\section*{Premises and threshold}

A recrystallisation front sweeps a fine-grained copper matrix that contains organic inclusions. Conventions and premises:
\begin{itemize}
\item $L_0$ is the mean linear intercept of the matrix boundary network, counted as if the network ran on through the inclusions. Its boundaries have isotropic orientations.
\item The inclusions are equal spheres of radius $r$ and volume fraction $f$, placed independently of the boundaries, with $r\ll L_0$.
\item Front and matrix boundaries have the same energy $\gamma$ per area. The inclusion surface has the same energy against every copper grain.
\item The front is flat apart from the dimples at inclusions. Each inclusion it cuts pulls with its greatest force. No boundaries remain behind the front.
\end{itemize}

\textbf{Drive.} A random line crosses boundaries of area density $S_V$ at a rate $S_V\langle|\cos\theta|\rangle=S_V/2$ per length. This rate is $1/L_0$, so $S_V=2/L_0$. A fraction $f$ of that area lies inside inclusions and carries no boundary energy. The energy released per swept volume is
\begin{equation}
P_D=\frac{2(1-f)\gamma}{L_0}.
\end{equation}

\textbf{Drag.} Equal surface energies make the front meet a sphere at a right angle. On a contact circle at polar angle $\theta$ the axial pull is $2\pi r\sin\theta\,\gamma\cos\theta=\pi r\gamma\sin2\theta$, with maximum $\pi r\gamma$ at $\theta=\pi/4$. The number density is $n=3f/(4\pi r^3)$, and a flat front cuts $2rn$ spheres per area. Hence the Zener pressure is
\begin{equation}
P_Z=2rn\,\pi r\gamma=\frac{3f\gamma}{2r}.
\end{equation}

\textbf{Threshold.} The front stops if $P_D<P_Z$, that is, if $L_0>\Lambda$ with
\begin{equation}
\Lambda=\frac{4r(1-f)}{3f}=\frac{4r}{3f}-\frac{4r}{3}.
\end{equation}
For $f\ll1$ the criterion is $L_0>4r/(3f)$. A fine matrix drives the front through; a coarse one leaves it pinned.

\textbf{Geometric meaning.} A random line hits $n\pi r^2=3f/(4r)$ spheres per length, and its mean chord in a sphere is $4r/3$. So $4r/(3f)$ is the mean distance from one hit to the next, and $\Lambda$ is the mean length of line between inclusions.

\section*{Dimensional analysis}

The net pressure $P$ on a flat front depends on $\gamma$, $L_0$, $r$ and $f$. Energy and length are two independent dimensions, so three groups remain:
\begin{equation}
\frac{PL_0}{\gamma}=\Phi\!\left(\frac{r}{L_0},f\right).
\end{equation}
Setting $\Phi=0$ gives $\Lambda/r=\Psi(f)$. Dimensions alone thus fix $\Lambda\propto r$ at constant $f$ and remove $\gamma$. The model supplies $\Psi=4(1-f)/(3f)$. Changing $\gamma$ rescales both pressures and leaves the threshold in place.

\section*{Regimes of each parameter}

\textbf{Matrix intercept $L_0$.} While the front moves,
\begin{equation}
P=P_D-P_Z=P_D\left(1-\frac{L_0}{\Lambda}\right).
\end{equation}
For $L_0\ll\Lambda$ the pressure is $P_D$, with relative correction $-L_0/\Lambda$. Just below threshold, put $L_0=\Lambda(1-\delta)$. Then
\begin{equation}
P=P_Z\frac{\delta}{1-\delta}=P_Z(\delta+\delta^2+\dots),
\end{equation}
so the pressure vanishes linearly. For $L_0>\Lambda$ the front rests, because drag opposes motion but cannot reverse it.

\textbf{Volume fraction $f$.} At fixed $r$ and $L_0$ the crossover lies at
\begin{equation}
f_c=\frac{4r}{3L_0+4r}=\frac{4r}{3L_0}\left(1-\frac{4r}{3L_0}+\dots\right).
\end{equation}
Below $f_c$ the front advances; above it the front is pinned. As $f\to0$, $P\to2\gamma/L_0$, with leading correction $-f\gamma\,[2/L_0+3/(2r)]$. Towards large $f$, $\Lambda$ falls to $r$ at $f=4/7$. The premise $r\ll L_0$ therefore holds at threshold for $f\ll4/7$.

\textbf{Radius $r$ at fixed $f$.} The crossover is
\begin{equation}
r_c=\frac{3fL_0}{4(1-f)}.
\end{equation}
Small inclusions, $r<r_c$, pin the front. For $r_c\ll r\ll L_0$ the front feels $P_D$, with relative correction $-r_c/r$. Coarsening of the inclusions at constant $f$ can therefore release a pinned front.

\textbf{Radius $r$ at fixed $n$.} Now $P_Z=2\pi nr^2\gamma$ grows with $r$, and the sense reverses: large inclusions pin. The threshold condition $\pi nr^2L_0=1-f$, with $f=4\pi nr^3/3$, gives
\begin{equation}
r_n=r_0\left(1-\frac{2r_0}{3L_0}+\dots\right),\qquad r_0=\frac{1}{\sqrt{\pi nL_0}}.
\end{equation}
The correction follows from $r^2=r_0^2(1-f)$ with $f\simeq4r_0/(3L_0)$.

\section*{Finite recrystallised grain}

Let the new grain be a sphere of radius $R\gg r$, placed independently of the matrix boundaries. Energies are averaged over its positions, and a retreating front is taken to restore the intercept $L_0$. Without drag, the energy relative to the unswept matrix is
\begin{equation}
E(R)=(1-f)\gamma\left(4\pi R^2-\frac{8\pi R^3}{3L_0}\right).
\end{equation}
The outward pressure is
\begin{equation}
-\frac{1}{4\pi R^2}\frac{dE}{dR}=2(1-f)\gamma\left(\frac1{L_0}-\frac1R\right).
\end{equation}
Drag balances any pressure of magnitude up to $P_Z=2(1-f)\gamma/\Lambda$. The limiting radii obey
\begin{equation}
\frac1{R_\pm}=\frac1{L_0}\mp\frac1\Lambda.
\end{equation}
The grain grows for $R>R_+$, shrinks for $R<R_-$ and rests between them. Limits:
\begin{itemize}
\item $L_0\ll\Lambda$: $R_\pm=L_0(1\pm L_0/\Lambda+\dots)$. The resting band has width $2L_0^2/\Lambda$ to leading order.
\item $L_0=\Lambda(1-\delta)$: $R_+=\Lambda/\delta-\Lambda$, which diverges at threshold, while $R_-\to\Lambda/2$.
\item $L_0>\Lambda$: no radius permits growth.
\item $L_0\gg\Lambda$: $R_-=\Lambda(1-\Lambda/L_0+\dots)$. Capillarity then works against drag alone.
\end{itemize}

\section*{Numbers for copper with organic inclusions}

The inclusion size is read as a radius, $r=$ 2 nm, at $f=$ 0.001. The number density is 2.98 × 10¹⁶ cm$^{-3}$. The dilute threshold $4r/(3f)$ is 2667 nm; the coverage correction lowers it by 2.67 nm to $\Lambda=$ 2664 nm. Neither value needs $\gamma$.

For a model matrix with assumed intercept $L_0=$ 1000 nm and assumed $\gamma=$ 0.6 J/m$^2$, the drive is $P_D=$ 1.20 MPa and the drag $P_Z=$ 0.450 MPa, so a flat front advances. Changing one parameter of this model at a time places the crossovers at
\begin{itemize}
\item $f_c=$ 0.00266 at fixed $r$;
\item $r_c=$ 0.751 nm at fixed $f$, with pinning below it;
\item $r_n=$ 3.26 nm at fixed $n$, with pinning above it.
\end{itemize}

The table varies the assumed intercept at the given $r$ and $f$.

\begin{center}
\begin{tabular}{cccc}
\hline
$L_0$ (nm) & $L_0/\Lambda$ & $R_-$ (nm) & $R_+$ (nm)\\
\hline
200 & 0.0751 & 186 & 216\\
1000 & 0.375 & 727 & 1600\\
2500 & 0.938 & 1290 & 4.06 × 10⁴\\
5000 & 1.88 & 1740 & none\\
\hline
\end{tabular}
\end{center}

In the last row the matrix is too coarse to drive a front of any radius through the inclusions.

The resting band between $R_-$ and $R_+$ widens as the matrix coarsens: its upper edge climbs steeply towards the threshold, while its lower edge stays finite. The curves give the two limiting radii against $L_0$ for $L_0<\Lambda$, with $r=$ 2 nm and $f=$ 0.001 held fixed.

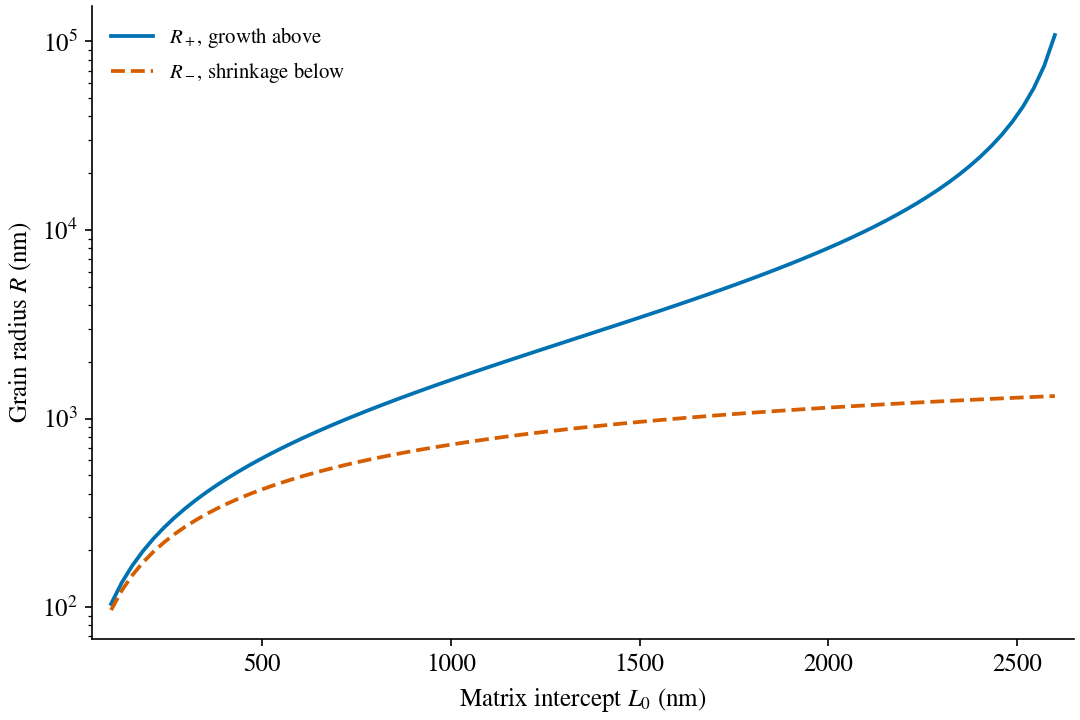

